# One-orbital densities: closed constrained search and explicit potential

## Premises and definitions

The system consists of $N=1$ or $N=2$ nonrelativistic electrons in three-dimensional space. Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The space $H^1$ consists of the square-integrable functions with square-integrable first derivatives. A density $n\ge 0$ is *admissible* if $\int n\,d^3r=N$ and $\sqrt n\in H^1$.

The noninteracting kinetic energy is defined by the constrained search

$$T_s[n]=\inf_{\Psi\to n}T[\Psi],\qquad T[\Psi]=\frac12\sum_{i=1}^N\int|\nabla_i\Psi|^2\,dx_1\cdots dx_N. \tag{1}$$

Here $x_i=(\mathbf r_i,\sigma_i)$, and integration over $x_i$ includes the spin sum. The search runs over normalised antisymmetric wave functions with finite kinetic energy and total density $n$; the spin state is left free. The von Weizsäcker functional is

$$T_W[n]=\frac12\int|\nabla\sqrt n|^2\,d^3r=\int_{n>0}\frac{|\nabla n|^2}{8n}\,d^3r. \tag{2}$$

A potential is called *regular* if it is local, independent of spin and of the form

$$v(\mathbf r)=-\sum_a\frac{Z_a}{|\mathbf r-\mathbf R_a|}+w(\mathbf r), \tag{3}$$

with finitely many centres $\mathbf R_a$, real $Z_a$ and a real bounded function $w$. Potentials that agree almost everywhere are identified. Space with the centres removed is denoted by $\Omega$; it is open and connected, and $v$ is locally bounded on it.

By Hardy's inequality, the orbital energy

$$E_v[\psi]=\int\left(\tfrac12|\nabla\psi|^2+v|\psi|^2\right)d^3r \tag{4}$$

is continuous on $H^1$ and bounded below for normalised $\psi$. A *ground orbital* is a normalised minimiser of $E_v$. With $\varepsilon$ the minimum value, it satisfies, in the weak sense, the Kohn–Sham equation

$$-\tfrac12\nabla^2\psi+v\psi=\varepsilon\psi. \tag{5}$$

## Statement

**A. Closed search.** For every admissible density the infimum (1) is attained by placing the electron, or both electrons as a singlet, in one orbital:

$$\phi=\sqrt{n/N},\qquad T_s[n]=T_W[n]. \tag{6}$$

If $n$ is positive and continuous outside a finite set of points, the minimiser is unique up to a constant phase and, for $N=1$, the choice of spin state.

**B. Explicit potential.** If $n$ is the ground-state density of $N$ noninteracting electrons in a regular potential $v_s$, then $n>0$ on $\Omega$, and there

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}=\varepsilon+\frac{\nabla^2n}{4n}-\frac{|\nabla n|^2}{8n^2}. \tag{7}$$

The density therefore fixes the potential up to the additive constant $\varepsilon$.

**C. Converse.** Let an admissible $n$ be positive and twice continuously differentiable on $\Omega$, and let (7) have the regular form (3). Then $\phi$ is the ground orbital of $v_s$, with energy $\varepsilon$, and $n$ is the noninteracting ground-state density.

**D. Nodal surfaces.** A continuous density that vanishes on a surface is not the ground-state density of one or two noninteracting electrons in any regular potential.

## Proof

### Step 1. A lower bound for every wave function

Fix $\mathbf r_1=\mathbf r$ and regard $\Psi$ as a function $\Psi_{\mathbf r}$ of the remaining variables: $\sigma_1$ and, for $N=2$, $x_2$. Let $\langle\cdot,\cdot\rangle$ and $\|\cdot\|$ be the inner product and norm in those variables; for a gradient the squared norm includes the sum over Cartesian components. By antisymmetry each electron contributes equally to the density and to the kinetic energy. With $\phi=\sqrt{n/N}$,

$$\|\Psi_{\mathbf r}\|^2=\phi^2,\qquad T[\Psi]=\frac N2\int\|\nabla\Psi_{\mathbf r}\|^2\,d^3r.$$

Differentiating the first relation gives $\operatorname{Re}\langle\Psi_{\mathbf r},\nabla\Psi_{\mathbf r}\rangle=\phi\nabla\phi$. Where $\phi>0$, expanding a square then yields

$$\Big\|\nabla\Psi_{\mathbf r}-\frac{\nabla\phi}{\phi}\Psi_{\mathbf r}\Big\|^2=\|\nabla\Psi_{\mathbf r}\|^2-2|\nabla\phi|^2+|\nabla\phi|^2=\|\nabla\Psi_{\mathbf r}\|^2-|\nabla\phi|^2. \tag{8}$$

The left side is nonnegative, so $\|\nabla\Psi_{\mathbf r}\|^2\ge|\nabla\phi|^2$. The same inequality holds on the set where $\phi=0$, because the gradient of an $H^1$ function vanishes almost everywhere on its zero set. Integration gives

$$T[\Psi]\ge\frac N2\int|\nabla\phi|^2\,d^3r=T_W[n]. \tag{9}$$

### Step 2. The bound is attained

Let $\alpha,\beta$ be orthonormal spin functions and $\chi$ any normalised spin function. For $N=1$ and $N=2$ respectively, take

$$\Psi=\phi(\mathbf r_1)\chi(\sigma_1),\qquad \Psi=\phi(\mathbf r_1)\phi(\mathbf r_2)\,\frac{\alpha(\sigma_1)\beta(\sigma_2)-\beta(\sigma_1)\alpha(\sigma_2)}{\sqrt2}. \tag{10}$$

Each state has density $N\phi^2=n$ and kinetic energy $\frac N2\int|\nabla\phi|^2d^3r=T_W[n]$. Together with (9), this proves (6). Both states are single determinants, so a search restricted to determinants has the same minimum.

For uniqueness, let $\phi$ be positive and continuous outside a finite set. Equality in (9) requires the left side of (8) to vanish, and that side equals $\phi^2\|\nabla(\Psi_{\mathbf r}/\phi)\|^2$. The complement of a finite set is connected, so $\Psi_{\mathbf r}/\phi$ is independent of $\mathbf r$. For $N=1$ this is the first form in (10).

For $N=2$, antisymmetry gives the same conclusion for the second electron, so $\Psi/[\phi(\mathbf r_1)\phi(\mathbf r_2)]$ is independent of both positions. It is then an antisymmetric function of two spins, which is a multiple of the singlet. This completes A.

### Step 3. The ground orbital is positive and nondegenerate

Equation (5) has real coefficients, so the real and imaginary parts of a ground orbital solve it separately, and it suffices to treat real $\psi$. The function $u=|\psi|$ has the same norm as $\psi$, and $|\nabla u|=|\nabla\psi|$ almost everywhere. Hence $E_v[u]=E_v[\psi]$, so $u$ is also a ground orbital and solves (5).

Since $v$ is locally bounded on $\Omega$, elliptic regularity makes weak solutions of (5) continuous there. For a nonnegative solution, Harnack's inequality states that

$$\sup_Bu\le C_B\inf_Bu$$

for every ball $B$ whose closure lies in $\Omega$, with a finite constant $C_B$. If $u$ vanishes at a point of $\Omega$, it therefore vanishes on a ball around that point. Its zero set is thus open, and by continuity it is also closed in $\Omega$. Because $\Omega$ is connected, this set is either empty or all of $\Omega$, and normalisation excludes the second case.

It follows that $u>0$ on $\Omega$, and the continuous function $\psi$ has one sign there. Two such functions cannot be orthogonal, so the ground orbital is nondegenerate.

### Step 4. Inversion of the orbital equation

Let $\varepsilon$ be the infimum of $E_{v_s}$ over normalised orbitals. Each electron contributes at least $\varepsilon$ to the noninteracting energy, and trial states of the form (10) approach $N\varepsilon$. A ground state therefore has energy $N\varepsilon$ and, as a function of each position, is a multiple of a ground orbital. By Step 3 this orbital is the positive function $u$. Thus $n=Nu^2>0$ on $\Omega$, and $u=\phi$.

Dividing (5) by $\phi$ gives

$$v_s=\varepsilon+\frac{\nabla^2\phi}{2\phi},$$

in which the factor $N^{-1/2}$ cancels. The chain rule gives

$$\nabla\sqrt n=\frac{\nabla n}{2\sqrt n},\qquad \nabla^2\sqrt n=\frac{\nabla^2n}{2\sqrt n}-\frac{|\nabla n|^2}{4n^{3/2}},$$

and division by $2\sqrt n$ produces the second form of (7). This proves B.

A surface contains infinitely many points, so it meets $\Omega$ for any finite set of centres. A density that vanishes on it contradicts $n>0$ on $\Omega$, which proves D.

### Step 5. The constructed potential has $\phi$ as its ground orbital

Under the premises of C, $\phi$ solves (5) on $\Omega$ by construction. Take a real smooth $\psi$ with compact support in $\Omega$ and write $\psi=\phi f$. The product rule gives

$$|\nabla\psi|^2=\phi^2|\nabla f|^2+\nabla\phi\cdot\nabla(\phi f^2).$$

Integration by parts turns the integral of the last term into $-\int\phi f^2\nabla^2\phi\,d^3r=-2\int(v_s-\varepsilon)\psi^2\,d^3r$. Substitution in (4) leaves

$$E_{v_s}[\psi]-\varepsilon\int\psi^2\,d^3r=\frac12\int\phi^2|\nabla f|^2\,d^3r\ge0. \tag{11}$$

A finite set of points has zero capacity in three dimensions, so these functions $\psi$ are dense among the real functions of $H^1$. By continuity of $E_{v_s}$, and by adding real and imaginary parts, $E_{v_s}[\psi]\ge\varepsilon$ for every normalised $\psi\in H^1$.

The same density argument allows $\phi$ itself as a test function in the weak form of (5), which gives $E_{v_s}[\phi]=\varepsilon$. Hence $\phi$ is the ground orbital, and by Step 4 the ground-state density is $N\phi^2=n$. This proves C.

## The exponential density

For $Z>0$ take

$$n(r)=\frac{NZ^3}{\pi}e^{-2Zr},\qquad \phi(r)=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr}. \tag{12}$$

The integral $\int_0^\infty r^ke^{-br}dr=k!/b^{k+1}$ shows that $n$ integrates to $N$. Since $\phi'=-Z\phi$, equation (6) gives

$$T_s=\frac N2Z^2\int\phi^2\,d^3r=\frac{NZ^2}{2}. \tag{13}$$

For $r>0$ the Laplacian is $\nabla^2\phi=\phi''+2\phi'/r=(Z^2-2Z/r)\phi$, so (7) becomes $v_s=\varepsilon+Z^2/2-Z/r$. The convention $v_s\to0$ at infinity fixes the constant:

$$\varepsilon=-\frac{Z^2}{2},\qquad v_s(r)=-\frac Zr. \tag{14}$$

This potential is regular, so by C the density (12) is its noninteracting ground-state density. The potential energy is

$$\int nv_s\,d^3r=-4NZ^4\int_0^\infty re^{-2Zr}dr=-NZ^2, \tag{15}$$

and adding (13) gives the total energy $N\varepsilon$.

## A density with a nodal plane

The density

$$n_p=\frac{NZ^5}{32\pi}\,z^2e^{-Zr}$$

also integrates to $N$, and it vanishes on the plane $z=0$. For $g=ze^{-Zr/2}$, differentiation gives

$$|\nabla g|^2=e^{-Zr}\left(1-\frac{Zz^2}{r}+\frac{Z^2z^2}{4}\right),\qquad \nabla^2g=\left(\frac{Z^2}{4}-\frac{2Z}{r}\right)g.$$

Since $\sqrt{n_p}\propto|g|$ and the angular average of $z^2$ is $r^2/3$,

$$T_W[n_p]=\frac{NZ^5}{16}\int_0^\infty r^2e^{-Zr}\left(1-\frac{Zr}{3}+\frac{Z^2r^2}{12}\right)dr=\frac{NZ^2}{8}.$$

The density is therefore admissible, and by A this value is $T_s[n_p]$.

Off the plane, (7) again returns $-Z/r$, now with $\varepsilon=-Z^2/8$. This lies above the ground level $-Z^2/2$, so $g$ is an excited orbital of that potential. The nonnegative function $|g|$ has a jump in its normal derivative across the plane, which adds $2\delta(z)e^{-Zr/2}$ to its Laplacian. For a regular potential the product $(v-\varepsilon)|g|$ contains no surface delta function, so $|g|$ cannot solve (5), in agreement with D.

## Numerical illustration

Take the density (12) with $N$ = 2 and $Z$ = 3. Equation (13) gives $T_s=T_W$ = 9 $E_h$, or 244.9 eV. Equation (14) gives $\varepsilon$ = −4.50 $E_h$, or −122.5 eV.

In the second form of (7), the gradient term $|\nabla n|^2/(8n^2)=Z^2/2$ equals 4.50 $E_h$ at every radius, and the Laplacian term is $\nabla^2n/(4n)=Z^2-Z/r$. The table evaluates (7) from the density and sets the result beside $-Z/r$.

| $r$ ($a_0$) | $n$ ($a_0^{-3}$) | $\nabla^2n/(4n)$ ($E_h$) | $v_s$ from (7) ($E_h$) | $-Z/r$ ($E_h$) |
|---|---|---|---|---|
| 0.1 | 9.43 | −21 | −30 | −30 |
| 0.25 | 3.84 | −3 | −12 | −12 |
| 0.5 | 0.856 | 3 | −6 | −6 |
| 1 | 0.0426 | 6 | −3 | −3 |

The potential energy (15) is −18 $E_h$. The noninteracting ground-state energy is therefore $T_s+\int nv_s\,d^3r$ = −9 $E_h$, equal to $N\varepsilon$.

The potential $v_s$ from (7) runs parallel to the Laplacian term $\nabla^2n/(4n)$, which carries all of its dependence on $r$, and passes through the tabulated values of $-Z/r$. The curves are drawn for the density (12) with $N$ = 2 and $Z$ = 3. Their constant separation, $Z^2$ = 9 $E_h$, comes half from the gradient term and half from the orbital energy $\varepsilon$, marked by the horizontal line.

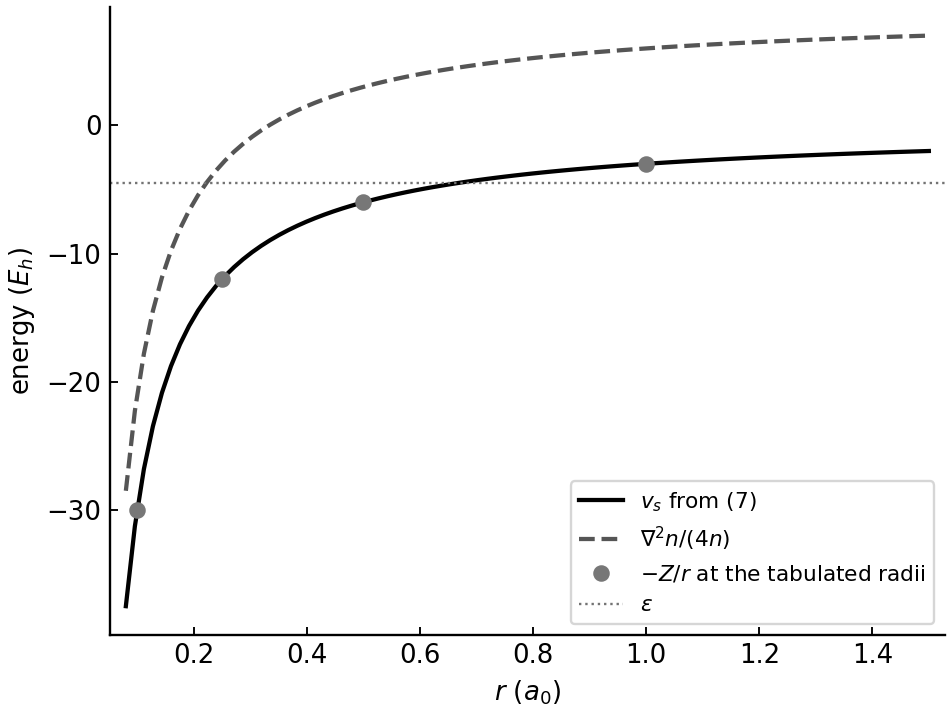

